# Square-root stress build-up and void nucleation at a blocked cathode

**The result under comment.** A confined Sn microbump carries a steady current, and no atoms pass its cathode face. Until the far end matters, the tension there and the time to reach a void threshold $\sigma_c$ are

$$\sigma(0,t)=2G\sqrt{\frac{\kappa t}{\pi}},\qquad t_n=\frac{\pi\sigma_c^2}{4G^2\kappa},\qquad G=\frac{Z^*e\rho j}{\Omega},\qquad \kappa=\frac{DB\Omega}{k_BT}.$$

**Conventions.** The cathode, where electrons enter, is at $x=0$, and the anode is at $x=L$. The stress $\sigma$ is hydrostatic and positive in tension. The symbols $e$, $j$ and $Z^*$ are positive magnitudes: elementary charge, current density and effective charge number. $\Omega$ is the atomic volume, $\rho$ the resistivity and $D$ the atomic diffusivity.

**Premises.**

- Transport is one-dimensional, and $T$, $j$, $\rho$, $Z^*$ and $D$ are uniform and constant.
- Strains are small, so terms of second order in them are dropped. There is no plastic flow.
- The volume stored in vacancies is ignored.
- The bump starts free of stress.
- A void nucleates when the tension first reaches $\sigma_c$.

## Comment 1. On "tension lowers the chemical potential"

Add one atom to a solid under tension $\sigma$. The solid grows by $\Omega$, and the outward pull of the surroundings does work $\sigma\Omega$ on it. The free energy needed to add the atom falls by that amount:

$$\mu=\mu_0-\Omega\sigma .$$

The force from this potential is $-\partial\mu/\partial x=+\Omega\,\partial\sigma/\partial x$, so atoms are driven towards higher tension.

## Comment 2. On "the flux has two terms"

The electron wind pushes atoms the way the electrons move, towards $+x$. The field has magnitude $\rho j$, so the wind force is $Z^*e\rho j=\Omega G$. The total force on an atom is

$$F=\Omega\left(\frac{\partial\sigma}{\partial x}+G\right).$$

By the Nernst–Einstein relation the drift velocity is $DF/(k_BT)$. To lowest order in strain there are $1/\Omega$ atoms per unit volume, and the atomic flux is

$$J=\frac{1}{\Omega}\,\frac{DF}{k_BT}=\frac{D}{k_BT}\left(\frac{\partial\sigma}{\partial x}+G\right).$$

The atomic volume has cancelled from the prefactor. It remains inside $G$, which is a stress gradient.

## Comment 3. On "B is the effective modulus"

Take a thin slab of the bump with initial volume $V_0=N_0\Omega$. Let it lose atoms, so that $\delta N<0$. Two statements fix its volume $V$.

The solder, with bulk modulus $K$, is stretched to fill the space it has:
$$V=(N_0+\delta N)\,\Omega\left(1+\frac{\sigma}{K}\right).$$

The surrounding underfill is pulled inwards by the tension. Let $K_c$ be the stiffness of this cavity, and let each slab respond to its own stress alone, with shear at the bonded side wall carrying the stress gradient:
$$V=V_0\left(1-\frac{\sigma}{K_c}\right).$$

Equate the two and keep first order:

$$-\frac{\sigma}{K_c}=\frac{\delta N}{N_0}+\frac{\sigma}{K}
\quad\Longrightarrow\quad
\sigma=-B\,\frac{\delta N}{N_0},\qquad \frac1B=\frac1K+\frac1{K_c}.$$

A stiffer underfill raises $B$, and $B$ tends to $K$ when the cavity is rigid. The same loss of atoms then produces more tension.

## Comment 4. On "combining these gives a diffusion equation"

Let $C=N/V_0$ count atoms per initial volume. Conservation of atoms reads $\partial C/\partial t=-\partial J/\partial x$. Comment 3 gives $\partial\sigma/\partial t=-B\Omega\,\partial C/\partial t$, because $N_0/V_0=1/\Omega$. Therefore

$$\frac{\partial\sigma}{\partial t}=B\Omega\frac{\partial J}{\partial x}
=\kappa\,\frac{\partial}{\partial x}\left(\frac{\partial\sigma}{\partial x}+G\right)
=\kappa\,\frac{\partial^2\sigma}{\partial x^2}.$$

The wind has dropped out of the last form because $G$ is uniform: it carries as many atoms into an interior slab as out of it. It acts through the ends. At a blocked face $J=0$, so

$$\left.\frac{\partial\sigma}{\partial x}\right|_{x=0}=-G .$$

The minus sign says that tension falls on going into the bump from the cathode.

## Comment 5. On "the solution is readily found"

It is easier to solve for the quantity that the flux contains,

$$g(x,t)=\frac{\partial\sigma}{\partial x}+G .$$

Differentiating the stress equation with respect to $x$ shows that $g$ obeys the same diffusion equation. Its conditions are simple: $g=G$ everywhere at the start, and $g=0$ at the blocked cathode from then on.

First let the bump extend to infinity. Continue $g$ to negative $x$ as an odd function. Diffusion preserves oddness, so $g(0,t)=0$ holds without further effort. The extended initial profile is $-G$ on the left and $+G$ on the right, a jump of $2G$. Its slope is $2G\,\delta(x)$, and the slope also diffuses. A unit delta function spreads into a normalised Gaussian of variance $2\kappa t$, hence

$$\frac{\partial g}{\partial x}=\frac{2G}{\sqrt{4\pi\kappa t}}\,e^{-x^2/4\kappa t},
\qquad g=G\,\mathrm{erf}\!\left(\frac{x}{2\sqrt{\kappa t}}\right).$$

## Comment 6. On "whence the square root"

The stress equation is $\partial\sigma/\partial t=\kappa\,\partial g/\partial x$. At the cathode it becomes

$$\frac{\partial\sigma(0,t)}{\partial t}=G\sqrt{\frac{\kappa}{\pi t}} .$$

The rate diverges at $t=0$, but its integral converges. With $\sigma(0,0)=0$,

$$\sigma(0,t)=G\sqrt{\frac{\kappa}{\pi}}\int_0^t\frac{dt'}{\sqrt{t'}}=2G\sqrt{\frac{\kappa t}{\pi}} .$$

The factor 2 comes from this integral.

The full profile follows from $\partial\sigma/\partial x=g-G$ and $\sigma\to0$ far away:

$$\sigma(x,t)=G\int_x^\infty\mathrm{erfc}\!\left(\frac{x'}{2\sqrt{\kappa t}}\right)dx'
=G\left[2\sqrt{\frac{\kappa t}{\pi}}\,e^{-x^2/4\kappa t}-x\,\mathrm{erfc}\!\left(\frac{x}{2\sqrt{\kappa t}}\right)\right].$$

The integrand is positive, so the tension is largest at $x=0$. The threshold is therefore met first at the cathode.

An atom count confirms the prefactor. Integrating the stress equation over $x$ gives

$$\frac{d}{dt}\int_0^\infty\sigma\,dx=\kappa\,[g]_0^\infty=\kappa G,$$

and the profile above has the area $\kappa Gt$, as this requires.

## Comment 7. On "the nucleation time scales as $j^{-2}$"

Set $\sigma(0,t_n)=\sigma_c$ and square:

$$\sigma_c^2=\frac{4G^2\kappa t_n}{\pi}
\quad\Longrightarrow\quad
t_n=\frac{\pi\sigma_c^2}{4G^2\kappa}
=\frac{\pi\,\sigma_c^2\,\Omega\,k_BT}{4\,(Z^*e\rho j)^2\,DB}.$$

The current enters through $G\propto j$ alone, since $\kappa$ does not contain $j$. At fixed temperature, doubling the current density divides $t_n$ by four.

If the bump starts with a uniform stress $\sigma_0<\sigma_c$, the equation and the end condition are unchanged, because they contain derivatives of $\sigma$ alone. The current then has to supply $\sigma_c-\sigma_0$, and this difference replaces $\sigma_c$ in $t_n$.

## Comment 8. On "before the far end is felt"

Now block the anode as well, so that $g=0$ at both $x=0$ and $x=L$. The odd continuation about both ends is a square wave. It jumps by $2G(-1)^n$ at each $x=nL$, and each jump spreads as in Comment 5. Adding the slopes at the cathode gives

$$\frac{\partial\sigma(0,t)}{\partial t}=G\sqrt{\frac{\kappa}{\pi t}}\left[1+2\sum_{n=1}^{\infty}(-1)^n e^{-n^2L^2/4\kappa t}\right].$$

The terms of the sum alternate in sign and shrink in size. The bracket therefore lies between $1-2e^{-L^2/4\kappa t}$ and $1$. The exponential grows with time, so its value at the final time bounds it at all earlier times. Integration gives

$$\left(1-2e^{-L^2/4\kappa t}\right)2G\sqrt{\frac{\kappa t}{\pi}}\;\le\;\sigma(0,t)\;\le\;2G\sqrt{\frac{\kappa t}{\pi}} .$$

At $t=t_n$ the exponent is $L^2/4\kappa t_n=(GL/\sigma_c)^2/\pi$. The relative shortfall of the tension at that moment is thus at most

$$\varepsilon=2\exp\!\left[-\frac1\pi\left(\frac{GL}{\sigma_c}\right)^2\right].$$

The finite bump also has a ceiling. With both ends held at zero, $g$ decays to zero, and the stress becomes a straight line of slope $-G$. No atoms have left the bump, so the mean stress is still zero and the cathode ends at $GL/2$. The maximum principle keeps $g\ge0$, so its slope at $x=0$ is never negative and the cathode tension approaches this ceiling from below. Nucleation in a finite time therefore requires

$$\sigma_c<\frac{GL}{2},\qquad\text{that is}\qquad j>j_c=\frac{2\sigma_c\Omega}{Z^*e\rho L}.$$

The $j^{-2}$ law belongs to currents for which $\varepsilon$ is small, and it cannot be continued down to $j_c$.

## Comment 9. A number for a confined Sn microbump

Consider a model bump of length 20 µm at 400 K, with a current density of 5 × 10⁴ A/cm². Both ends are blocked. The following parameters are assumed, so the results belong to the model.

| Assumed parameter | Value |
|---|---|
| Effective charge number $Z^*$ | 10 |
| Resistivity $\rho$ | 1.5 × 10⁻⁷ Ω m |
| Atomic volume $\Omega$ | 2.7 × 10⁻²⁹ m³ |
| Diffusivity $D$ | 10⁻¹⁷ m²/s |
| Solder bulk modulus $K$ | 5 × 10¹⁰ Pa |
| Cavity stiffness $K_c$ | 1.25 × 10¹⁰ Pa |
| Void threshold $\sigma_c$ | 2 × 10⁷ Pa |

1. Solder and cavity in series give $B=$ 1.00 × 10¹⁰ Pa. The elastic strain measure $\sigma_c/B$ is 0.00200.
2. The wind is equivalent to a stress gradient $G=$ 4.45 × 10¹² Pa/m.
3. The stress diffusivity is $\kappa=$ 4.89 × 10⁻¹⁶ m²/s.
4. The nucleation time is $t_n=\pi\sigma_c^2/(4G^2\kappa)=$ 3.24 × 10⁴ s, or 9.01 hours.

The far end is checked with Comment 8. Here $GL/\sigma_c=$ 4.45, and the cathode tension at $t_n$ falls short of the threshold by at most 0.37 percent. The current density also exceeds the limit $j_c=$ 2.25 × 10⁴ A/cm², so the model bump does reach its void threshold.

The far-end check of Comment 8 is illustrated by plotting the cathode tension against time on logarithmic axes, for the bump blocked at both ends and for the square-root law, with $L=$ 20 µm, $T=$ 400 K, $j=$ 5 × 10⁴ A/cm² and the assumed parameters of the table held fixed. The two curves are nearly indistinguishable up to the threshold, which they cross at about 9.0 hours. Later the tension in the finite bump levels off towards the ceiling $GL/2$, while the square-root law continues past it.

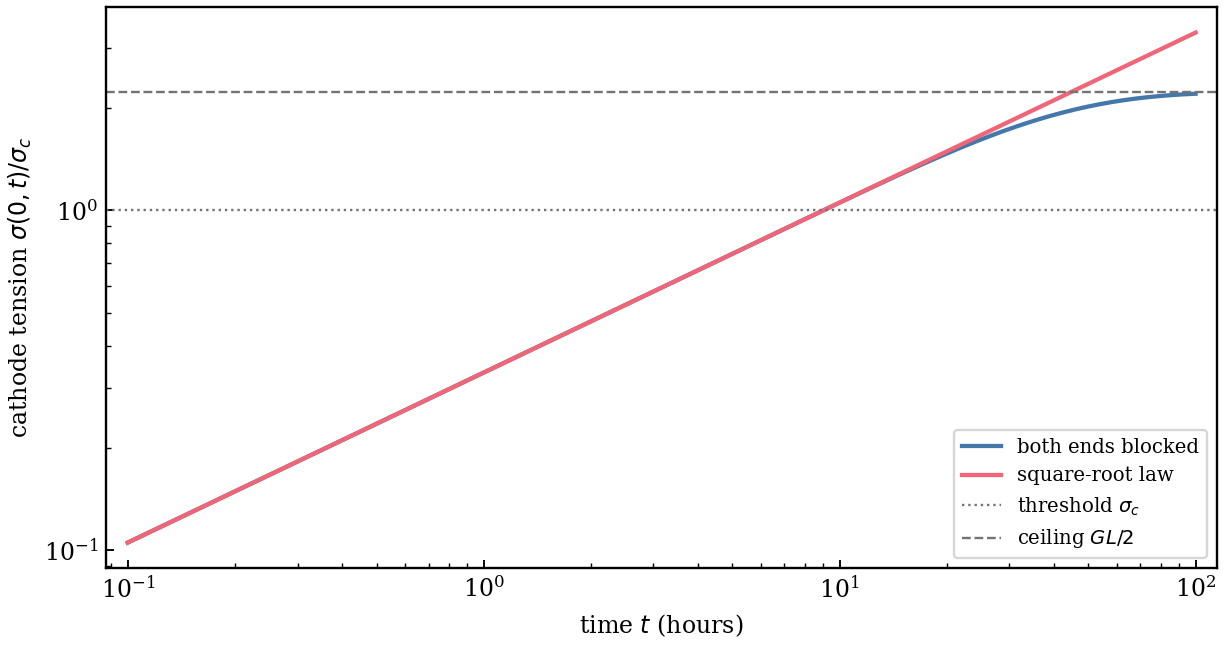

